A capacitor dielectric is stacked from alternating layers A and B, with the plates parallel to the layers. The map treats them as ideal linear dielectrics with no free charge at the interfaces. Layer A is the same everywhere on the map, but its relative permittivity $\varepsilon_A$ is not marked.

**Identify A from the shape of the curves: is $\varepsilon_A$ 2, 4 or 8?** Then choose B for a stack that must reach an effective permittivity $\varepsilon_M\geq12$ between the plates, with B filling 80% of the thickness. The available materials have $\varepsilon_B=14$, 18 and 30.

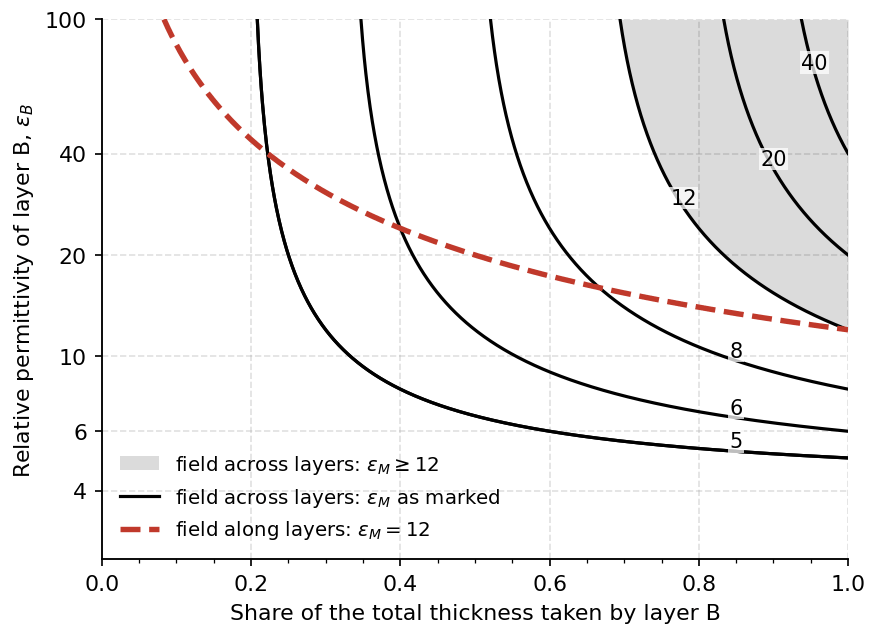

**Line of reasoning**

Start where the black curve marked 12 leaves the top of the map, almost vertically. There, raising $\varepsilon_B$ hardly reduces the share $f$ of B that is needed. With the field across the layers, the displacement is uniform and the voltages add:

$$\frac1{\varepsilon_M}=\frac f{\varepsilon_B}+\frac{1-f}{\varepsilon_A}.$$

For very large $\varepsilon_B$, only A still drops voltage, so the curve approaches a wall at $f=1-\varepsilon_A/12$. The three candidates put that wall at 0.83, 0.67 and 0.33. The curve must stay to the right of its wall, and by the top edge it is already close to it. Only **$\varepsilon_A=4$** fits.

The red dashed curve gives an independent check. With the field along the layers, permittivities average by thickness. At equal shares, read $\varepsilon_B$ from the dashed curve: 12 must lie midway between that value and $\varepsilon_A$.

Now go up the line at share 0.8. Two curves on it stand for $\varepsilon_M=12$: the dashed one and, higher up, the black one marked 12. The weakest B would just reach the dashed curve, but that curve belongs to the other field direction. Between the plates, the stack qualifies only from the black curve upwards, in the grey region. Of the three materials, only **$\varepsilon_B=30$** lies there, and it gives

$$\varepsilon_M=\frac1{0.8/30+0.2/4}\approx13.$$

If B's share had to fall to 0.6, no choice of B would do: A alone would cap the stack at $4/0.4=10$. The remedy would then be a better A.